# Why do partial-wave increments fall as $(l+\frac12)^{-4}$, and what changes for H⁻?

## Question

I expand the ground state of a two-electron ion in orbitals of angular momentum $l\le L$, with a complete radial basis for each $l$. The second-order energy gained from one more $l$ is supposed to approach $-\frac{45}{256}(l+\frac12)^{-4}$ hartree, whatever the nuclear charge. Where do the power and the coefficient come from?

I would like to see two independent derivations, one of which does not start from the electron–electron cusp, and to know what each assumes. Also, how does the correlation energy divide between $l=0$ and the rest, and what replaces $45/256$ in a variational calculation on H⁻?

## Answer

Both the power and the coefficient are set by the region where the two electrons meet. The first derivation below extracts them from the cusp of the first-order wavefunction and bounds everything else. The second gets them from a sum over plane-wave excitations, with no cusp put in.

### Conventions

Take the nonrelativistic singlet S ground state of two electrons around a fixed point nucleus of charge $Z$, in atomic units. With lengths measured in units of $1/Z$,

$$H=Z^2\left(H_0+\frac{1}{Z\,r_{12}}\right),\qquad H_0=\sum_{i=1}^2\left(-\frac12\nabla_i^2-\frac1{r_i}\right).$$

The ground state of $H_0$ is $\Psi_0=e^{-r_1-r_2}/\pi$, with eigenvalue $-1$ and $\langle 1/r_{12}\rangle=5/8$. Perturbation theory in $1/Z$ gives

$$E=-Z^2+\tfrac58Z+E^{(2)}+O(1/Z),$$

so $E^{(2)}$ is a number of hartrees independent of $Z$.

Write the first-order function as $\Psi_0F$, and let $\partial_i$ be the derivative with respect to $r_i$ at fixed directions. Since $\partial_i\Psi_0=-\Psi_0$, the first-order equation becomes

$$AF=\frac58-\frac1{r_{12}},\qquad A=-\frac12\left(\nabla_1^2+\nabla_2^2\right)+\partial_1+\partial_2. \tag{1}$$

Expand in Legendre polynomials of the angle $\theta$ between the two position vectors:

$$F=\sum_lF_l(r_1,r_2)P_l(\cos\theta),\qquad \frac1{r_{12}}=\sum_lv_lP_l(\cos\theta),\qquad v_l=\frac{r_<^l}{r_>^{l+1}}.$$

Here $r_<$ and $r_>$ are the smaller and the larger radius. By the addition theorem, $P_l$ couples two orbitals of angular momentum $l$ to an S state, so cutting the orbital basis at $L$ keeps the terms $l\le L$. The operator $A$ does not mix these channels. In channel $l$ it acts as

$$A_l=A_0+B_l,\qquad B_l=\frac{l(l+1)}2\left(\frac1{r_1^2}+\frac1{r_2^2}\right),$$

where $A_0$ is its radial part. Integrating $\Psi_0^2P_l^2$ over the angles gives the scalar product of the channel,

$$\langle\phi|\chi\rangle=\frac{16}{2l+1}\iint r_1^2r_2^2\,e^{-2(r_1+r_2)}\,\phi\,\chi\,dr_1dr_2. \tag{2}$$

Integration by parts shows that $A_0$ is symmetric and that $\langle\phi|A_0\phi\rangle=\frac12\sum_i\langle\partial_i\phi|\partial_i\phi\rangle\ge0$. Hence $A_l\ge B_l>0$ for $l\ge1$. With the source $\sigma_l=v_l-\frac58\delta_{l0}$,

$$A_lF_l=-\sigma_l,\qquad \Delta E_l=\langle\sigma_l|F_l\rangle,\qquad E^{(2)}=\sum_{l=0}^\infty\Delta E_l. \tag{3}$$

Throughout, $\lambda=l+\frac12$.

### Derivation 1: the cusp, with a bounded remainder

**Remove the singularity.** Because $\nabla_i^2r_{12}=2/r_{12}$, the function $f=r_{12}/2$ satisfies

$$Af=-\frac1{r_{12}}+w,\qquad w=(\partial_1+\partial_2)f=\frac{(r_1+r_2)(1-\cos\theta)}{2r_{12}}. \tag{4}$$

The function $w$ is bounded, so the cusp term $r_{12}/2$ accounts for the whole Coulomb singularity in (1).

**Resolve the cusp into partial waves.** Multiply the series for $1/r_{12}$ by $r_1^2+r_2^2-2r_1r_2\cos\theta$ and use $(2l+1)\cos\theta\,P_l=(l+1)P_{l+1}+lP_{l-1}$. The coefficient of $P_l$ in $f$ is

$$f_l=\frac12\left[\frac{r_<^{l+2}}{(2l+3)\,r_>^{l+1}}-\frac{r_<^{l}}{(2l-1)\,r_>^{l-1}}\right].$$

The two terms nearly cancel at large $l$. To carry out the cancellation, put $r_>=\rho e^{\eta/2}$ and $r_<=\rho e^{-\eta/2}$ with $\eta\ge0$, and abbreviate $c=\cosh(\eta/2)$. In these variables $\partial_1+\partial_2=c\,\partial_\rho-(2/\rho)\sinh(\eta/2)\,\partial_\eta$, and

$$v_l=\frac{e^{-\lambda\eta}}{\rho},\qquad f_l=-\frac{\rho\,e^{-\lambda\eta}\,G}{2(\lambda^2-1)},\qquad w_l=-\frac{e^{-\lambda\eta}\,K}{2(\lambda^2-1)}, \tag{5}$$

with

$$G=\cosh\eta+\lambda\sinh\eta,\qquad K=cG+2(\lambda^2-1)\sinh\frac\eta2\,\sinh\eta.$$

At large $l$ all three functions are confined to a layer $\eta\sim1/\lambda$ around $r_1=r_2$.

**Bound what the cusp leaves out.** For $l\ge1$, equation (4) reads $A_lf_l=-v_l+w_l$. Comparison with (3) gives $F_l=f_l-A_l^{-1}w_l$. Insert this in $\Delta E_l$, and use the symmetry of $A_l$ together with $A_l^{-1}v_l=-F_l$:

$$\Delta E_l=\langle v_l|f_l\rangle+\langle F_l|w_l\rangle=\langle v_l|f_l\rangle+\langle f_l|w_l\rangle-\langle w_l|A_l^{-1}w_l\rangle.$$

The last bracket is non-negative and equals the maximum over $\phi$ of $2\langle w_l|\phi\rangle-\langle\phi|A_l\phi\rangle$. Replacing $A_l$ by the smaller operator $B_l$ cannot lower that maximum. Therefore

$$X_l+Y_l-W_l\le\Delta E_l\le X_l+Y_l, \tag{6}$$

where $X_l=\langle v_l|f_l\rangle$, $Y_l=\langle f_l|w_l\rangle$ and $W_l=\langle w_l|B_l^{-1}w_l\rangle$. Since $B_l$ is a multiplication, all three are integrals of known functions.

**Do the integrals.** Counting both orderings of the radii, the weight in (2) becomes $(16/\lambda)\,\rho^5e^{-4c\rho}\,d\rho\,d\eta$, and $B_l=(\lambda^2-\frac14)\cosh\eta/\rho^2$. The $\rho$ integrals follow from $\int_0^\infty\rho^ne^{-4c\rho}d\rho=n!/(4c)^{n+1}$:

$$X_l=-\frac{15}{64\,\lambda(\lambda^2-1)}\int_0^\infty e^{-2\lambda\eta}\,\frac{G}{c^6}\,d\eta,$$

$$Y_l=\frac{45}{256\,\lambda(\lambda^2-1)^2}\int_0^\infty e^{-2\lambda\eta}\,\frac{GK}{c^7}\,d\eta,$$

$$W_l=\frac{315}{1024\,\lambda(\lambda^2-\frac14)(\lambda^2-1)^2}\int_0^\infty e^{-2\lambda\eta}\,\frac{K^2}{c^8\cosh\eta}\,d\eta.$$

**Let $l$ grow.** The factors multiplying $e^{-2\lambda\eta}$ are polynomials in $\lambda$ whose coefficients are smooth in $\eta$ and grow at most exponentially. Watson's lemma therefore allows expansion term by term. With $\eta=z/\lambda$, the expansions run in powers of $\lambda^{-2}$:

$$\frac G{c^6}=1+z-\frac1{\lambda^2}\left(\frac{z^2}4+\frac{7z^3}{12}\right)+O(\lambda^{-4}),\qquad K=1+z+z^2+O(\lambda^{-2}).$$

Integrated against $e^{-2z}$, the polynomial $1+z$ gives $3/4$ and the bracket gives $9/32$. The products $(1+z)(1+z+z^2)$ and $(1+z+z^2)^2$ give $15/8$ and $13/4$. Including $d\eta=dz/\lambda$ and expanding the prefactors,

$$X_l=-\frac{45}{256\lambda^4}-\frac{225}{2048\lambda^6}+O(\lambda^{-8}),\qquad Y_l=\frac{675}{2048\lambda^6}+O(\lambda^{-8}),$$

while $W_l=\frac{4095}{4096}\lambda^{-8}+O(\lambda^{-10})$. The two sides of (6) thus agree through order $\lambda^{-6}$, which proves Schwartz's law together with its first correction:

$$\boxed{\Delta E_l=-\frac{45}{256}\left(l+\tfrac12\right)^{-4}+\frac{225}{1024}\left(l+\tfrac12\right)^{-6}+O(l^{-8})} \tag{7}$$

The leading term comes entirely from $X_l$, the cusp paired with the Coulomb potential. Of its four powers of $1/\lambda$, two come from the amplitude of $f_l$, one from the width of the layer and one from the norm of $P_l$.

### Derivation 2: a sum over plane-wave pairs

This route starts from the sum over states,

$$E^{(2)}=-\sum_{m\ne0}\frac{|\langle m|r_{12}^{-1}|\Psi_0\rangle|^2}{E_m-E_0},$$

in which $E_m$ and $E_0$ are eigenvalues of $H_0$. It uses neither the function $F$ nor the Legendre series of $r_{12}$ and $1/r_{12}$.

**Separate the scales.** An electron of angular momentum $l$ at radius $r$ has a tangential momentum of about $\lambda/r$. At fixed $r$ and large $l$, its kinetic energy dominates both the nuclear potential and the binding energy. Its wavelength is also short compared with $r$ and with the decay length of $\Psi_0$.

Divide space into cells that are large compared with this wavelength and small compared with the other two lengths. The premise of this route is that the cells contribute additively, and that within each the excited electrons are free and the reference function is constant. That constant defines the on-top density

$$n(r)=|\Psi_0(\mathbf r,\mathbf r)|^2,$$

normalised so that $\int n\,d^3r=\langle\delta(\mathbf r_{12})\rangle$.

**Sum within one cell.** Take a cell of volume $\Omega$ at $\mathbf r$, with periodic boundary conditions. A constant reference function carries no momentum, and the interaction conserves total momentum. The excited pairs therefore have momenta $\mathbf q$ and $-\mathbf q$, with normalised wavefunctions $e^{i\mathbf q\cdot\mathbf r_{12}}/\Omega$ and excitation energy $q^2/2+q^2/2=q^2$.

In the matrix element, the integral over the centre of the pair cancels the factor $1/\Omega$. The integral over $\mathbf r_{12}$ is the Fourier transform of the Coulomb potential, so

$$\langle\mathbf q,-\mathbf q|r_{12}^{-1}|\Psi_0\rangle=\frac{4\pi}{q^2}\,\Psi_0(\mathbf r,\mathbf r).$$

This is even in $\mathbf q$, so the sum over all $\mathbf q$ builds a symmetric spatial function, as the singlet requires, and needs no further exchange factor. The cell holds $\Omega\,d^3q/(2\pi)^3$ states in $d^3q$. Writing $\Omega=d^3r$, the energy contributed by large momenta is

$$dE=-n(r)\,d^3r\,\frac{d^3q}{(2\pi)^3}\,\frac{16\pi^2}{q^6}. \tag{8}$$

**Sort the momenta by $l$.** Split $\mathbf q$ into a radial component $k$ and a tangential part of magnitude $p$, so that $d^3q=2\pi p\,dp\,dk$. Both electrons have angular momentum of magnitude $pr$. Equating $p^2$ with $l(l+1)/r^2$ gives, at large $l$, a ring for each channel:

$$p=\frac{\lambda}{r},\qquad dp=\frac1r.$$

The number of tangential states in this ring, on a sphere of area $4\pi r^2$, is

$$4\pi r^2\,\frac{2\pi p\,dp}{(2\pi)^2}=2\lambda=2l+1.$$

This equals the number of spherical harmonics of degree $l$, which fixes the choice $\lambda=l+\frac12$ within this route.

The radial basis is complete, so $k$ runs over the whole real line. The substitution $k=p\tan\varphi$ gives

$$\int_{-\infty}^\infty\frac{dk}{(k^2+p^2)^3}=\frac1{p^5}\int_{-\pi/2}^{\pi/2}\cos^4\varphi\,d\varphi=\frac{3\pi}{8p^5}.$$

By (8), the ring contributes an energy per unit volume of

$$-n\,\frac{16\pi^2}{8\pi^3}\,2\pi p\,dp\,\frac{3\pi}{8p^5}=-\frac{3\pi}2\,n\,\frac{dp}{p^4}=-\frac{3\pi}{2}\,\frac{n\,r^3}{\lambda^4}.$$

**Add the cells.** Integration over $4\pi r^2dr$ gives

$$\boxed{\Delta E_l\simeq-\frac{C}{(l+\frac12)^4},\qquad C=6\pi^2\int_0^\infty n(r)\,r^5\,dr} \tag{9}$$

For the $1s^2$ reference, $n=e^{-4r}/\pi^2$, and

$$C=6\cdot\frac{5!}{4^6}=\frac{45}{256},$$

in agreement with (7).

The cusp emerges here as a result. The first-order amplitude of a pair is minus its matrix element divided by $q^2$, namely $-4\pi\Psi_0(\mathbf r,\mathbf r)/q^4$. Since $\nabla^2(r_{12}/2)=1/r_{12}$, the factor $-4\pi/q^4$ is the Fourier transform of $r_{12}/2$.

### The truncation error

Stopping at $L$ omits the terms $\lambda=L+\frac32,L+\frac52,\dots$, which are the midpoints of unit intervals starting at $L+1$. The Euler–Maclaurin formula for midpoints gives

$$\sum_{l>L}\lambda^{-4}=\frac1{3(L+1)^3}-\frac1{6(L+1)^5}+O(L^{-7}),\qquad\sum_{l>L}\lambda^{-6}=\frac1{5(L+1)^5}+O(L^{-7}).$$

With (7), the truncated second-order energy lies above its limit by

$$\sum_{l\le L}\Delta E_l-E^{(2)}=\frac{15}{256\,(L+1)^3}-\frac{75}{1024\,(L+1)^5}+O(L^{-7}). \tag{10}$$

At large $L$, doubling $L+1$ divides the error by eight.

### The radial and angular parts

The large-$l$ law does not determine the lowest channels, so these need a calculation of their own. By (3), the Hylleraas functional obeys

$$\langle\phi|A_l\phi\rangle+2\langle\sigma_l|\phi\rangle=\Delta E_l+\langle\phi-F_l|A_l(\phi-F_l)\rangle\ge\Delta E_l. \tag{11}$$

Put $s=r_1+r_2$ and $y=2r_</s$, which turns the weight in (2) into $s^5e^{-2s}y^2(2-y)^2\,ds\,dy/(2l+1)$ with $0\le y\le1$. Take the trial functions $s^iy^{l+j}$ with $i=1,\dots,5$ and $j=0,\dots,4$. If $M$ is the matrix of $A_l$ in this basis and $b$ the vector of scalar products with $\sigma_l$, the minimum of (11) is $-b^TM^{-1}b$. The table lists these Ritz values, each an upper bound on $\Delta E_l$, in millihartree.

| $l$ | Ritz value | Lower bound (6) | Upper bound (6) | $-\frac{45}{256}\lambda^{-4}$ |
|---|---|---|---|---|
| 0 | -125.33 | – | – | – |
| 1 | -26.49 | -44.85 | 12.72 | -34.72 |
| 2 | -3.906 | -4.028 | -3.424 | -4.500 |
| 3 | -1.078 | -1.084 | -1.043 | -1.171 |
| 4 | -0.406 | -0.407 | -0.401 | -0.429 |

For $l=1$ to $4$ the Ritz values lie between the bounds. At $l=4$ the Ritz value is 0.947 times the leading term of (7) and 1.010 times the sum of its two terms. Summing those two terms over $l\ge5$ adds -0.446 millihartree, for a total of $E^{(2)}\approx$ -0.1577 hartree.

The two bounds (6), far apart at $l=1$, close in on each other well before they reach the limit $-45/256$. The figure shows them multiplied by $\lambda^4$, with $l$ treated as continuous, together with the Ritz values and the two terms of (7) on the same scale. From about $l=4$ on, the $\lambda^{-6}$ term accounts for most of the remaining distance from the limit.

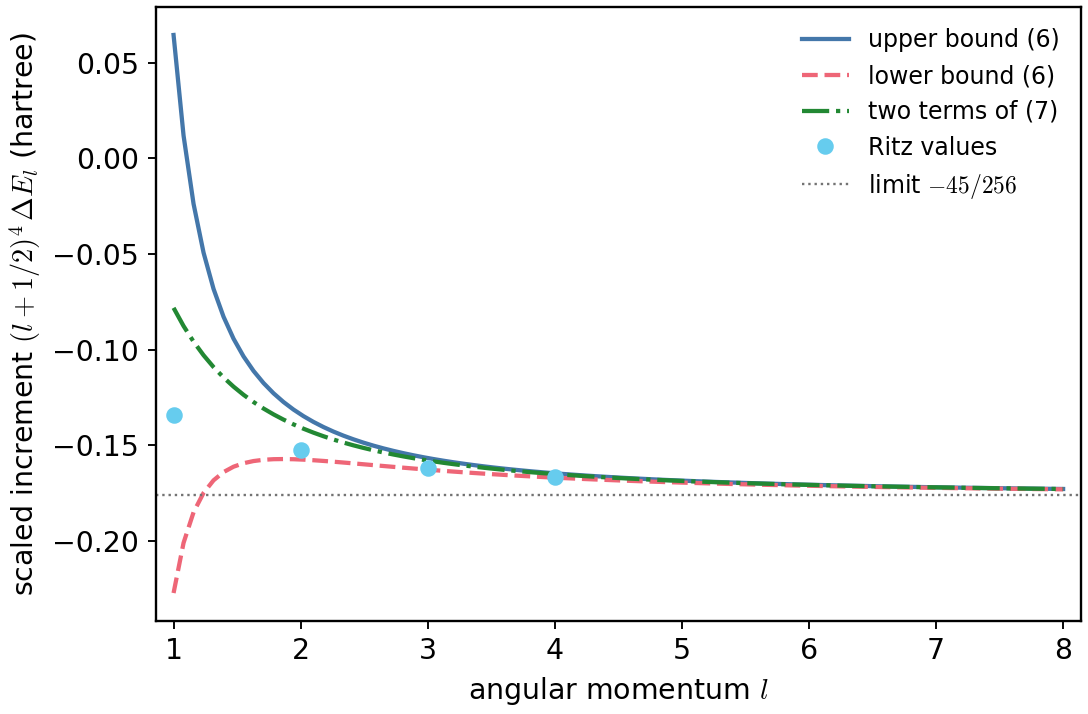

Part of this is orbital relaxation, which restricted Hartree–Fock theory already contains. Since $\Psi_0$ is a product of two equal orbitals, Hartree–Fock reproduces the terms $-Z^2+\frac58Z$. The correlation energy $E-E_{\rm HF}$ therefore tends to $E^{(2)}-E^{(2)}_{\rm HF}$ as $Z\to\infty$.

Multiplying the orbital by $1+\gamma(r)/Z$ produces the first-order factor $\gamma(r_1)+\gamma(r_2)$, which belongs to $l=0$. Minimising (11) over such functions gives

$$-\frac12\gamma''-\frac{\gamma'}r+\gamma'=\frac58-J(r),\qquad J=\frac1r-\left(1+\frac1r\right)e^{-2r},$$

where $J$ is the Coulomb potential of one $1s$ electron. With the integrating factor $r^2e^{-2r}$, the solution regular at the origin is

$$\gamma'=\frac58-\frac3{8r}-\frac3{16r^2}+\left(\frac12+\frac3{4r}+\frac3{16r^2}\right)e^{-2r}.$$

The minimum is

$$E^{(2)}_{\rm HF}=-\int_0^\infty4r^2e^{-2r}\gamma'^2\,dr=\frac9{32}\ln\frac34-\frac{13}{432},$$

or -0.1110 hartree. Define radial correlation as what the $l=0$ channel gains beyond Hartree–Fock, and angular correlation as the sum of all other channels. The values above then give:

- **Radial**, $\Delta E_0-E^{(2)}_{\rm HF}$: -0.0143 hartree.
- **Angular**, $\sum_{l\ge1}\Delta E_l$: -0.0323 hartree.
- **Correlation energy at $Z\to\infty$**: -0.0467 hartree.

Each entry is rounded separately. The radial part is 31 percent of the total, and $l=1$ supplies 82 percent of the angular part.

### Variational increments for H⁻

Return to unscaled atomic units. Let $E_L$ be the lowest eigenvalue of the full Hamiltonian in the space $l\le L$, and $\Psi_L$ its normalised eigenfunction. The next channel couples to $\Psi_L$ through $1/r_{12}$, because the one-electron operators conserve $l$.

Two further premises let Derivation 2 be applied to this step. First, the energy lowering is given to leading order by second-order perturbation theory in that coupling, with kinetic-energy denominators. Second, within a distance of order $r/\lambda$ of coalescence, $\Psi_L$ tends to the on-top value $\Psi(\mathbf r,\mathbf r)$ of the normalised ground state. Equation (9) then holds with $n=|\Psi(\mathbf r,\mathbf r)|^2$:

$$E_l-E_{l-1}\simeq-\frac{C}{(l+\frac12)^4},\qquad E_L-E\simeq\frac{C}{3(L+1)^3}. \tag{12}$$

The powers are unchanged, and the coefficient is scaled by the ratio of the moments $\int n\,r^5dr$ of the correlated and the hydrogenic on-top densities.

A change of length scale sends $n(r)$ to $\zeta^6n(\zeta r)$ and leaves that moment unchanged. A screened product $e^{-\zeta(r_1+r_2)}$ therefore gives $45/256$ for every $\zeta$, and a different coefficient requires a change in the shape of the wavefunction.

As a model of H⁻, take an inner and an outer orbital multiplied by a cusp factor,

$$\Psi=N\left(e^{-\alpha r_1-\beta r_2}+e^{-\beta r_1-\alpha r_2}\right)\left(1+\tfrac12r_{12}\right),$$

with assumed exponents $\alpha=$ 1.1 and $\beta=$ 0.5 per bohr. The angular average of the squared cusp factor is $1+r_>+r_<^2/(3r_>)+(r_1^2+r_2^2)/4$, and the remaining radial integral gives $N^{-2}=$ 1404. The on-top density is $n=4N^2e^{-2(\alpha+\beta)r}$, so

$$C=\frac{45\pi^2N^2}{(\alpha+\beta)^6}.$$

For this model $C=$ 0.0189 hartree, which is 0.11 times the hydrogenic coefficient. By the leading term of (12), an error below 1 microhartree requires $L=$ 18 for the model, against $L=$ 38 with $C=45/256$.

### What each route assumes

**Both routes** use the nonrelativistic Coulomb Hamiltonian, a singlet S state and a radial basis that is complete in every channel. Radial completeness enters the first through the solution of (3) in the whole channel, and the second through the unrestricted integral over $k$.

**Derivation 1** assumes second order in $1/Z$ about the hydrogenic $1s^2$ state. That choice decouples the channels, supplies the explicit weight in (2) and gives the inequality $A_l\ge B_l$. No further approximation enters: the bounds (6) hold for every $l\ge1$, and they establish both terms of (7) and the order of the remainder.

**Derivation 2** assumes a separation of scales: free excited pairs, a reference function constant over a cell, additive cells and the assignment $p=\lambda/r$. It yields the leading term without an error bound, and for the hydrogenic reference Derivation 1 proves that term correct. The form of the reference function enters through $n(r)$ alone, whose moment in (9) must be finite and nonzero. This is what allows the extension to the variational increments (12), under the two additional premises stated there.